**Photon counting, quantum jumps and the waiting time for the first click**

A counter that watches the output of a cavity can change the state of the cavity both when it clicks and when it stays silent. The derivation below obtains the rule for both cases from a unitary interaction between the system and the output field. It then gives the waiting-time density and applies it to a superposition of zero and one photon.

**1. Premises and conventions**

The system has a time-independent Hermitian Hamiltonian H and couples to one output channel through the operator c, whose unit is the square root of a rate. The travelling field is divided into time bins of length dt. The premises are these.

(a) Each bin has one mode b with [b, b†] = 1. Modes of different bins commute.

(b) Each bin arrives in its vacuum state |0⟩, interacts with the system during dt, and never returns.

(c) The interaction over one bin is

U = exp(X), X = −(i/ħ)H dt + √dt (c b† − c† b). (1)

(d) After the interaction an ideal counter measures the photon number of the bin. Every photon in the channel is registered, and there are no false clicks.

(e) H and c are bounded on the space of states used.

The sign convention in (1) gives U†bU = b + √dt c to lowest order. With b_in = b/√dt this is the input-output relation b_out = b_in + c.

A damped cavity mode has H = ħω a†a and c = √κ a, with [a, a†] = 1 and κ the decay rate of the photon number. Its states with at most N photons form a space that H, c and c†c map into itself, and on this space they are bounded. Premise (e) then holds for every finite N. States with unlimited photon number are reached by N → ∞.

**2. One time bin**

Let the system be in the normalised state |ψ⟩. Expanding U = 1 + X + X²/2 + … on |ψ⟩|0⟩ requires two terms. The first is

X|ψ⟩|0⟩ = −(i/ħ)dt H|ψ⟩|0⟩ + √dt c|ψ⟩|1⟩,

because b|0⟩ = 0 and b†|0⟩ = |1⟩. The part of X²/2 that is of order dt comes from applying the coupling twice:

(dt/2)(c b† − c† b) c|ψ⟩|1⟩ = (dt/2)[√2 c²|ψ⟩|2⟩ − c†c|ψ⟩|0⟩].

A half-integer power of dt comes with an odd number of field operators, so it leads to odd photon numbers. The correction to the vacuum component is therefore of order dt², and that to the one-photon component is of order dt^(3/2). Projecting on the counter outcomes 0 and 1 gives the operators

M₀ = 1 − (i/ħ)H_eff dt + O(dt²), M₁ = √dt c + O(dt^(3/2)), (2)

with the effective Hamiltonian

H_eff = H − (iħ/2) c†c. (3)

The outcome probabilities are squared norms:

P(click) = ‖M₁ψ‖² = ⟨ψ|c†c|ψ⟩ dt + O(dt²),
P(no click) = ‖M₀ψ‖² = 1 − ⟨ψ|c†c|ψ⟩ dt + O(dt²).

In the second line the contributions of H cancel, since H is Hermitian, and the two halves of c†c add. The amplitude for two photons in one bin is of order dt, so its probability is of order dt². Over the t/dt bins of a finite time t, the total probability of such events is of order dt and vanishes as dt → 0.

The measurement rule for the state follows:

click: |ψ⟩ → c|ψ⟩/‖cψ‖;
no click: |ψ⟩ → M₀|ψ⟩/‖M₀ψ‖. (4)

**3. The average over records is the Lindblad equation**

If the record is discarded, each state in (4) is weighted by its probability. The weights cancel the squared norms in the denominators, so

|ψ⟩⟨ψ| → M₀|ψ⟩⟨ψ|M₀† + M₁|ψ⟩⟨ψ|M₁† + O(dt²).

This map is linear in |ψ⟩⟨ψ|. It therefore holds for the density operator ρ, which is the average of |ψ⟩⟨ψ| over all earlier records. Inserting (2) and (3),

ρ(t + dt) = ρ − (i/ħ)(H_eff ρ − ρ H_eff†)dt + cρc† dt + O(dt²).

The effective Hamiltonian contributes

−(i/ħ)(H_eff ρ − ρ H_eff†) = −(i/ħ)[H, ρ] − ½(c†cρ + ρc†c).

Dividing by dt and letting dt → 0 gives

dρ/dt = −(i/ħ)[H, ρ] + cρc† − ½(c†cρ + ρc†c). (5)

This is the Lindblad equation. The stochastic rule (4) is its photon-counting unravelling.

**4. A finite time without a click**

Define the unnormalised state

|ψ̃(t)⟩ = exp(−iH_eff t/ħ)|ψ₀⟩, ⟨ψ₀|ψ₀⟩ = 1. (6)

Its squared norm obeys

d⟨ψ̃|ψ̃⟩/dt = (i/ħ)⟨ψ̃|(H_eff† − H_eff)|ψ̃⟩ = −⟨ψ̃|c†c|ψ̃⟩ ≤ 0, (7)

where H_eff† − H_eff = iħ c†c was used. Hence exp(−iH_eff dt/ħ) does not increase any norm. Neither does M₀, which is a block of a unitary operator. The two operators differ by O(dt²) according to (2). In a product of t/dt factors they can be exchanged one at a time, and each exchange costs at most O(dt²). The total error is O(dt), so M₀ applied t/dt times tends to exp(−iH_eff t/ħ).

The probability of no click between 0 and t is therefore

P₀(t) = ⟨ψ̃(t)|ψ̃(t)⟩, (8)

and the state conditioned on this silence is |ψ̃(t)⟩/√P₀(t).

**5. The waiting-time density**

Let w(t)dt be the probability that the first click falls between t and t + dt. The corresponding sequence of outcomes is silence up to t, followed by one click. Its unnormalised final state is √dt c|ψ̃(t)⟩, so

w(t) = ‖c exp(−iH_eff t/ħ)ψ₀‖². (9)

Comparison with (7) and (8) gives w = −dP₀/dt. Integration from 0 to T, with P₀(0) = 1, yields

∫₀ᵀ w(t)dt = 1 − P₀(T). (10)

By (7), P₀ is non-increasing and bounded below by zero, so it has a limit P₀(∞). The area under w over all times is 1 − P₀(∞). It equals 1 if and only if a click is certain to come eventually.

The waiting time after a click follows from (9) when ψ₀ is replaced by the normalised state just after that click. Repeating the argument for clicks at t₁ < … < tₙ and silence at all other times up to T gives the probability density of the whole record,

‖V(T − tₙ) c V(tₙ − tₙ₋₁) c … c V(t₁)ψ₀‖², V(t) = exp(−iH_eff t/ħ). (11)

**6. The damped mode**

For H = ħω a†a and c = √κ a,

H_eff = ħ(ω − iκ/2) a†a.

Number states are eigenstates, and V(t)|n⟩ = exp[−n(iω + κ/2)t]|n⟩. If the initial photon-number probabilities are pₙ, then (8) and (9) become

P₀(t) = Σₙ pₙ exp(−nκt), w(t) = κ Σₙ n pₙ exp(−nκt). (12)

Silence thus reweights the photon-number distribution. The conditional mean photon number is

n̄(t) = Σₙ n pₙ exp(−nκt)/P₀(t).

By the quotient rule, with dP₀/dt = −κ n̄ P₀,

dn̄/dt = −κ(⟨n²⟩ − n̄²), (13)

where ⟨n²⟩ is taken in the same conditional state. During silence the mean falls at a rate set by the photon-number variance. A number state has zero variance, so silence leaves its photon number unchanged.

*Coherent state.* Take |α⟩ = exp(−|α|²/2) Σₙ αⁿ/√(n!) |n⟩. Multiplying each term by its factor in V(t) replaces α in the sum by

α(t) = α exp(−iωt − κt/2).

Restoring the normalisation of |α(t)⟩ gives

V(t)|α⟩ = exp[−½|α|²(1 − e^(−κt))] |α(t)⟩. (14)

After normalisation, a silent counter takes α to α exp(−κt/2) in the frame rotating at ω. The probability of the silence is

P₀(t) = exp[−|α|²(1 − e^(−κt))].

A click does not change the state, since a|α(t)⟩ = α(t)|α(t)⟩. Every record therefore leads to the same |α(t)⟩, and so does the average over records.

**7. Zero and one photon under null detection**

Let

|ψ₀⟩ = √(1 − p)|0⟩ + e^(iφ)√p |1⟩, 0 < p < 1.

Equation (6) gives

|ψ̃(t)⟩ = √(1 − p)|0⟩ + e^(i(φ − ωt))√p e^(−κt/2)|1⟩. (15)

Hence

P₀(t) = 1 − p + p e^(−κt), w(t) = κ p e^(−κt). (16)

The area under w is p, and P₀(∞) = 1 − p. Given that a click occurs at some time, its density is w/p = κe^(−κt), which has mean 1/κ and does not depend on p. The click leaves the vacuum, for which cψ = 0, so no second click follows.

Given silence up to t, the probability of finding the photon still in the cavity is

p_c(t) = p e^(−κt)/(1 − p + p e^(−κt)). (17)

Equivalently, the odds fall exponentially:

p_c/(1 − p_c) = [p/(1 − p)] e^(−κt).

The state moves towards the vacuum although no photon has been detected. Since (15) is a single state vector, the conditional state remains pure.

The modulus of its coherence between |0⟩ and |1⟩ is √[p_c(1 − p_c)], which has its largest value, 1/2, at p_c = 1/2. The odds decrease steadily from p/(1 − p) to zero. For p > 1/2 they pass through 1 at

t* = (1/κ) ln[p/(1 − p)]. (18)

Up to t*, silence increases the coherence. At t* the state is an equal superposition. Inserting e^(−κt*) = (1 − p)/p into (16) shows that this point is reached without a click with probability 2(1 − p).

The average over records checks the result. Silent records contribute |ψ̃(t)⟩⟨ψ̃(t)|, and records with a click contribute the vacuum with weight p(1 − e^(−κt)). The sum has

ρ₁₁ = p e^(−κt), |ρ₀₁| = √[p(1 − p)] e^(−κt/2). (19)

These agree with (5), whose matrix elements for this mode give dρ₁₁/dt = −κρ₁₁ and dρ₀₁/dt = (iω − κ/2)ρ₀₁ when at most one photon is present. In the average the coherence decays from the start, also for p > 1/2.

The plot below shows the modulus of the coherence between |0⟩ and |1⟩ against κt for p = 0.8, both for a silent record and for the average over records. The two curves start at the same value, but under silence the coherence first rises to 1/2 at t* and only then falls, while the average decays throughout.

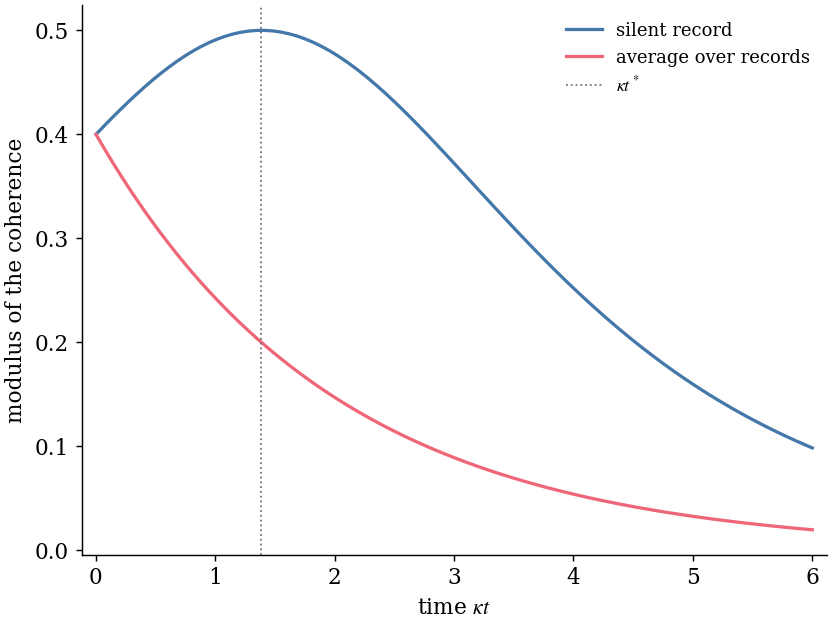

**8. Numerical illustration**

Consider a model on-chip ring resonator with one travelling-wave mode at the vacuum wavelength λ = 1550 nm. Its quality factor is assumed to be Q = ω/κ = 10⁶. All loss is assumed to enter one output waveguide that leads to the ideal counter of premise (d). With c₀ the speed of light in vacuum,

κ = 2πc₀/(λQ) = 1.22 ns⁻¹, 1/κ = 0.823 ns.

The mode starts with one-photon probability p = 0.8, and the counter is silent for t = 2 ns. Then κt = 2.43, and (16) to (18) give:

- probability of this silence: P₀(t) = 0.270;
- waiting-time density at t: w(t) = 0.0855 ns⁻¹;
- conditional one-photon probability: p_c(t) = 0.260;
- time of the equal superposition: t* = 1.14 ns, reached without a click with probability 0.400.

In the frame rotating at ω, the conditional state at t is

0.860 |0⟩ + 0.510 e^(iφ)|1⟩.

The silence has lasted longer than t*, so the vacuum is now the more probable component. If the record is discarded, the one-photon probability at the same time is p e^(−κt) = 0.0704. This is smaller than p_c(t), because the average also includes the records in which the photon has already been counted. The numbers are those of the model with its assumed quality factor and ideal detection.